Dear colleague,

In the single-step solid-on-solid model an island edge of mean slope s advances at the stationary velocity v = (p − q)(1 − s²)/2, where p is the rate at which a hollow fills and q the rate at which a tip empties. I derive this twice, once by counting configurations and once from an eigenvalue found with the Bethe ansatz. Then I set out what each route assumes and apply the result to a model of your platinum edge.

The model

Take L ≥ 3 columns with integer heights hᵢ. Neighbouring heights differ by one unit, so the slope σᵢ = hᵢ₊₁ − hᵢ of bond i is +1 or −1. The slopes repeat with period L, so the bonds form a ring, and the height gains sL in one turn, which defines the mean slope s. A column lower than both neighbours is a local minimum, and it fills, hᵢ → hᵢ + 2, at rate p > 0. A column higher than both neighbours is a local maximum, and it empties, hᵢ → hᵢ − 2, at rate q ≥ 0. The rates are constants, the allowed moves occur as independent Poisson events, and there are no other moves. The velocity is the long-time rate of increase of the expected height, averaged over the columns.

Both routes will give, for the ring of L columns,

v_L = [(p − q)(1 − s²)/2] · L/(L − 1),   (1)

and hence, for L → ∞ at fixed s,

v = (p − q)(1 − s²)/2.   (2)

In the same limit the stationary slopes are independent, each being +1 with probability (1 + s)/2.

Call each down slope a particle and each up slope a hole. A minimum is the pair of slopes (−, +), and filling turns it into (+, −). Filling therefore moves a particle one bond to the right, emptying moves one to the left, and no particle can enter an occupied bond. The number of particles, N = L(1 − s)/2, is conserved, and

N(L − N) = L²(1 − s²)/4.   (3)

For s = ±1 there are no minima or maxima and the edge stands still, as (1) says. From here on 1 ≤ N ≤ L − 1.

Hops to the right suffice to connect any configuration to any other. Hold one particle and let the rest close up behind it into a block. Carry the block round the ring one bond at a time, leading particle first, until its last particle stands on one of the target bonds. Then send the others ahead to their targets, again the leader first. The slopes thus form a finite irreducible Markov chain, which has a unique stationary distribution and approaches it from any start.

First derivation: counting configurations

Let η denote a configuration of slopes, with m₊ maxima and m₋ minima, and let P(η) be its probability. The edge leaves η at the total rate pm₋ + qm₊. It enters η in two ways. Each maximum of η can have been made by a filling, from a configuration η′ in which that column was two units lower. Each minimum can have been made by an emptying, from a configuration η″ in which that column was two units higher. The master equation is

dP(η)/dt = p Σ P(η′) + q Σ P(η″) − (pm₋ + qm₊) P(η),

with m₊ terms in the first sum and m₋ in the second. If all configurations have the same probability P, the right side becomes

(pm₊ + qm₋ − pm₋ − qm₊) P = (p − q)(m₊ − m₋) P.   (4)

On a walk round the ring, changes of slope from − to + alternate with changes from + to −, and the walk ends on the slope with which it began. Hence m₊ = m₋ in every configuration, and (4) vanishes. The uniform distribution is stationary, and by uniqueness it is the one the edge approaches. With C(L, N) for the binomial coefficient, every configuration has probability 1/C(L, N), whatever the rates. For p ≠ q this is not detailed balance: a filling carries the probability flux pP and its reverse carries qP. It is the total fluxes into and out of each configuration that cancel.

Now choose k bonds and prescribe their slopes, n of them down and k − n up. The other N − n particles can be placed on the other L − k bonds in C(L − k, N − n) ways, so the pattern has probability

C(L − k, N − n)/C(L, N) → ρ^n (1 − ρ)^(k − n),   ρ = N/L = (1 − s)/2.   (5)

The limit is L → ∞ at fixed ρ, k and n. To see it, cancel the factorials. The numerator keeps n factors N, N − 1, … and k − n factors L − N, L − N − 1, …, and the denominator keeps the k factors L, L − 1, …. Each ratio tends to ρ or to 1 − ρ. The limit is a product of single-bond probabilities, so the slopes become independent.

A given column is a minimum if its two bonds read (−, +). This is the case k = 2, n = 1 of (5), and before taking the limit its probability is

f = C(L − 2, N − 1)/C(L, N) = N(L − N)/[L(L − 1)] = [(1 − s²)/4] · L/(L − 1),   (6)

where (3) was used. The pattern (+, −) of a maximum has the same probability. A column therefore gains two units at the mean rate pf and loses two at the mean rate qf, so that v_L = 2(p − q)f. This is (1), and its limit is (2).

The same count measures the departure from independence on a finite ring. Any two distinct bonds have opposite slopes with probability 2f, so ⟨σᵢσⱼ⟩ = 1 − 4f, and their covariance is

⟨σᵢσⱼ⟩ − s² = −(1 − s²)/(L − 1).

The height difference across r bonds, with r ≤ L, is a sum of r slopes. Its variance consists of r single-bond variances 1 − s² and r(r − 1) such covariances, which gives

Var(hᵢ₊ᵣ − hᵢ) = (1 − s²) r(L − r)/(L − 1).   (7)

Second derivation: the Bethe ansatz

This route starts without a stationary distribution. Let Y be the number of fillings minus the number of emptyings up to time t, so that the mean height has risen by 2Y/L. Weight each history by e^(γY), with γ a real parameter, and add the weights of the histories that end in each configuration. The resulting vector obeys a linear equation whose matrix M(γ) is that of the master equation, with the gain terms p and q replaced by p e^γ and q e^(−γ) and the loss terms unchanged. The sum of the components of the vector is ⟨e^(γY)⟩.

The off-diagonal entries of M(γ) are non-negative and the chain is irreducible. By the Perron–Frobenius theorem the eigenvalue with the largest real part, E(γ), is real and simple, hence smooth in γ, and its eigenvector is positive. Conservation of probability gives E(0) = 0. At long times ⟨e^(γY)⟩ grows as e^(E(γ)t), and differentiation at γ = 0 gives ⟨Y⟩/t → E′(0). Therefore

v_L = 2E′(0)/L.   (8)

It is enough to treat q < p. Mirroring the edge from left to right reverses s and leaves the rates and the velocity alone. Turning it upside down reverses s, exchanges p and q, and reverses the velocity. The two operations together show that exchanging p and q at fixed s reverses the velocity, which therefore vanishes at p = q. Formula (1) has the same symmetry. So put x = q/p, with 0 ≤ x < 1.

Write an eigenvector as a function ψ of the particle positions n₁ < n₂ < … < n_N. When no two particles are neighbours, the eigenvalue equation is

Eψ = Σⱼ [p e^γ ψ(nⱼ − 1) + q e^(−γ) ψ(nⱼ + 1) − (p + q)ψ],   (9)

where arguments that are not shifted are suppressed. When two particles stand at n and n + 1, equation (9) contains two gain terms and two loss terms that belong to forbidden hops. It remains correct if ψ is extended to coinciding arguments in such a way that these terms cancel:

p e^γ ψ(n, n) + q e^(−γ) ψ(n + 1, n + 1) − (p + q) ψ(n, n + 1) = 0.   (10)

In a longer cluster each adjacent pair contributes one such group of terms, so no further condition arises.

Take N complex numbers z₁, …, z_N and try a sum of plane waves, one for each ordering π of these numbers among the particles:

ψ = Σ_π A_π [z_π(1)]^n₁ [z_π(2)]^n₂ … [z_π(N)]^n_N.

Each wave solves (9) with E = Σⱼ [p e^γ/zⱼ + q e^(−γ) zⱼ − p − q]. The substitution zⱼ = e^γ (1 − yⱼ)/(1 − xyⱼ) turns this into

E = (p − q) Σⱼ [1/(1 − yⱼ) − 1/(1 − xyⱼ)].   (11)

A wave that gives zⱼ to the left particle of a pair and zₖ to the right one enters (10) with the factor

p e^γ + q e^(−γ) zⱼzₖ − (p + q)zₖ = (p − q) e^γ (yₖ − xyⱼ)/[(1 − xyⱼ)(1 − xyₖ)].

Choose the amplitudes

A_π = ∏ (yⱼ − xyₖ)/(yⱼ − yₖ),

the product running over all pairs in which j stands to the left of k in the ordering π. The amplitude times the factor above is then antisymmetric under exchange of the two neighbours j and k. The waves cancel in pairs, and (10) holds.

On the ring the first particle may equally be counted as the last, at n₁ + L, and ψ must not change. Moving j from the first place to the last reverses every pair that contains j, so comparison of the amplitudes gives the Bethe equations

zⱼ^L = ∏ (yⱼ − xyₖ)/(xyⱼ − yₖ),   product over k ≠ j.   (12)

The leading eigenvector is unique and positive, and M(γ) commutes with a shift of all particles by one bond. That shift must leave the eigenvector unchanged, which requires z₁z₂…z_N = 1.

Collect the unknowns in two polynomials of a variable u,

Q(u) = ∏ₖ (u − yₖ),   S(u) = ∏ₖ (u − xyₖ).

The premise of this route is that, for small γ ≠ 0, equations (12) and the shift condition have a solution with distinct yⱼ for which the coefficients of Q are differentiable in γ, with Q = u^N at γ = 0. I show below that such a solution belongs to the leading eigenvalue.

The factor with k = j missing from (12) equals −1, so (12) reads zⱼ^L = −S(yⱼ)/Q(xyⱼ). Every yⱼ is thus a zero of the left side of the next equation, and Q divides that side:

e^(Lγ) (1 − u)^L Q(xu) + (1 − xu)^L S(u) = Q(u) R(u),   (13)

with R a polynomial. At γ = 0 both Q and S equal u^N, and R = x^N (1 − u)^L + (1 − xu)^L. To first order in γ write Q = u^N + γQ₁ and S = u^N + γS₁. The coefficient of u^k in Q is homogeneous of degree N − k in the roots, so

Q₁(u) = Σ cₖ u^k,   S₁(u) = Σ x^(N − k) cₖ u^k,

with k running from 0 to N − 1. Take the first-order part of (13) and drop all multiples of u^N, writing ≡ for equality up to such multiples. The unknown first-order change of R drops out, because it multiplies u^N, and what is left is

(1 − u)^L Q₁(xu) + (1 − xu)^L S₁(u) ≡ [x^N (1 − u)^L + (1 − xu)^L] Q₁(u).

Define D = Q₁ − S₁, a polynomial of degree below N. The coefficients above show that D(xu) = Q₁(xu) − x^N Q₁(u), so the relation becomes

(1 − u)^L D(xu) ≡ (1 − xu)^L D(u).

The power series B(u) = D(u)/(1 − u)^L therefore satisfies B(xu) ≡ B(u). Since x^k ≠ 1 for k ≥ 1, its coefficients of u, …, u^(N − 1) vanish. With b for its constant term, D is b times the first N terms of (1 − u)^L:

D(u) = b Σ C(L, k)(−u)^k,   k = 0, …, N − 1.   (14)

Two sums follow from (14). The sum of the coefficients of D is b times the coefficient of u^(N − 1) in (1 − u)^L/(1 − u). Their sum with weights N − k is b times the same coefficient in (1 − u)^L/(1 − u)². Hence

D(1) = b(−1)^(N − 1) C(L − 1, N − 1),

N D(1) − D′(1) = b(−1)^(N − 1) C(L − 2, N − 1).

The shift condition fixes b. It reads e^(Nγ) Q(1)/S(1) = 1, and its first-order part is D(1) = −N. Equation (11) reads E = (p − q)[Q′(1)/Q(1) − S′(1)/S(1)], and its first-order part is

E′(0) = (p − q)[D′(1) − N D(1)] = (p − q) N C(L − 2, N − 1)/C(L − 1, N − 1) = (p − q) N(L − N)/(L − 1).   (15)

It remains to identify the branch. Because D(1) = −N, the constant b is not zero, and neither is c₀ = b/(1 − x^N). For small γ the yⱼ are then, to leading order, the N distinct Nth roots of −γc₀. They tend to zero while their ratios tend to finite limits different from 1. So every amplitude A_π has a finite limit, every zⱼ tends to 1, and ψ tends to Σ A_π for all positions. By the Hall–Littlewood symmetrisation identity, valid for distinct yⱼ,

Σ_π A_π = ∏ (1 − x^k)/(1 − x),   k = 1, …, N,

which is positive. Thus ψ is a non-zero eigenvector whose eigenvalue tends to zero. Zero is a simple eigenvalue of M(0), so this branch is the leading one.

Inserting (15) in (8) and using (3) gives (1) again, and with it (2). The eigenvector at γ = 0 is the stationary distribution, and it has come out constant. The second route thus also yields equal probabilities, and the independence of the slopes follows by the limit (5).

What each route assumes

Both routes rest on the model as stated: height differences of ±1, Poisson moves at the two constant rates, and a ring of fixed mean slope. Both use irreducibility, the first for the uniqueness of the stationary distribution and the second for the simplicity of the leading eigenvalue. In both, the long-time limit is taken at fixed L, and L → ∞ afterwards. Independence of the slopes and formula (2) belong to that last limit, while (1), (6) and (7) hold on the finite ring.

The counting route uses the equality of the rates at all sites to factor the right side of (4), and it uses the closure of the ring to obtain m₊ = m₋. It needs a trial distribution, but the trial is verified by substitution, so the proof contains no premise beyond the model. It covers q = 0 and q ≥ p directly.

The Bethe route uses the equality of the rates to make plane waves solve (9), the restriction to nearest-neighbour hops to reduce exclusion to the pair condition (10), and the ring to obtain (12). It uses neither m₊ = m₋ nor the probability of a minimum, and it needs a single eigenvector, not a complete set. It covers q = 0, since no step divides by x, and it reaches q ≥ p by symmetry.

Its additional premise is the existence of the solution of (12) that leaves Q = u^N smoothly, which I have not proved for general L and N. You can see such a solution in a small case. For L = 6, N = 2, x = 0.25 and γ = −0.05, equations (12) are solved by z₁ = 1/z₂ = 1.1156, and (11) gives E/p = −0.057354. Direct diagonalisation of M(γ) on the shift-invariant vectors gives the leading eigenvalue E/p = −0.057354.

Your platinum edge

For the island at 300 K, I take a model edge on a triangular lattice, the lattice of a close-packed layer, with an assumed nearest-neighbour distance d = 0.28 nm. The columns are close-packed rows that end at the edge. They lie √3 d/2 apart, and each is displaced along its length by d/2 from its neighbours. The unit of height is therefore d/2, and one added atom raises a column by two units. An atom added at a minimum touches three atoms of the layer, one added on a slope touches two, and one added at a maximum touches one. The model thus lets atoms attach at the three-neighbour sites and nowhere else.

I take the attachment to be irreversible, q = 0, with an assumed rate p = 10 s⁻¹ at each such site, and I treat a stretch of edge of fixed mean orientation as the ring. The numbers that follow belong to this model and are not measured properties of platinum.

Let θ be the angle between the mean edge and the direction perpendicular to the columns. The two length units give tan θ = s/√3. The edge moves along the columns at the speed vd/2, so by (2) a long edge moves along its own normal at

V = (d/2) v cos θ = (pd/4)(1 − 3 tan²θ) cos θ,   |θ| ≤ 30°.   (16)

With f = (1 − s²)/4 for the fraction of columns that end in a three-neighbour site, the model gives:

s = 0:   θ = 0°,   f = 1/4,   V = 0.700 nm/s
s = 1/4:   θ = 8.2°,   f = 0.234,   V = 0.650 nm/s
s = 1/2:   θ = 16.1°,   f = 0.188,   V = 0.504 nm/s
s = 3/4:   θ = 23.4°,   f = 0.109,   V = 0.281 nm/s

At s = ±1, where θ = ±30°, the edge is a straight close-packed row without three-neighbour sites, and V vanishes. For a ring of 100 columns at s = 0, equation (1) multiplies the speed by 1.010. On that ring, (7) gives a root-mean-square height difference of 0.563 nm between columns that are 20 bonds apart.

Equation (16) gives the normal speed V of a long edge at every orientation between the two close-packed rows, and I plot it for p = 10 s⁻¹, q = 0 and d = 0.28 nm, with the four listed values marked. It peaks at 0.700 nm/s for θ = 0 and falls to zero on either side. The speed vd/2 along the columns lies only slightly above it, so the fall comes mainly from the loss of three-neighbour sites and little from the factor cos θ.

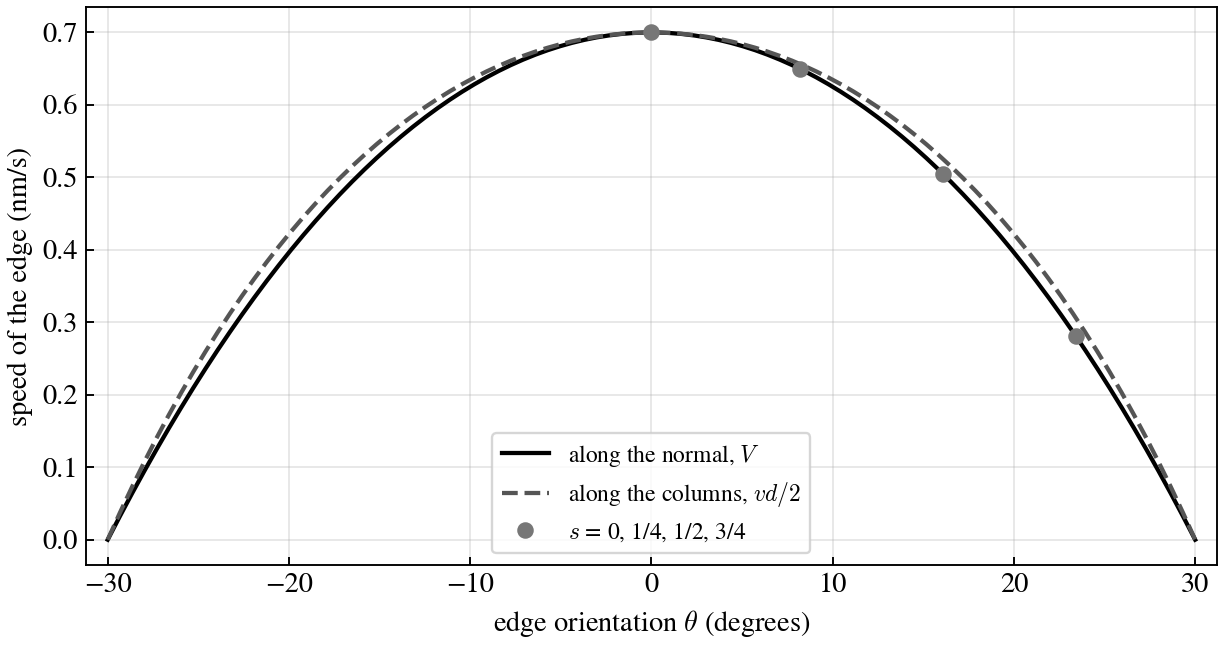

The temperature enters through the rates. By (1), detachment would multiply every speed by 1 − q/p. If you take q = ν exp(−U/k_BT), with a detachment barrier U and an assumed prefactor ν = 10¹³ s⁻¹, then q/p is below a tolerance ε when U exceeds k_BT ln[ν/(εp)]. At 300 K and ε = 0.01, this bound is 0.833 eV.

The stationary distribution does not contain p or q, so a single image of a stationary edge cannot give a rate. For q = 0 the relation v_L = 2pf gives V = pfd cos θ at any L. If you average the fraction of three-neighbour sites over images of the stationary edge to find f, read θ from them, and follow the advance of the edge in time, you obtain the attachment rate as p = V/(fd cos θ).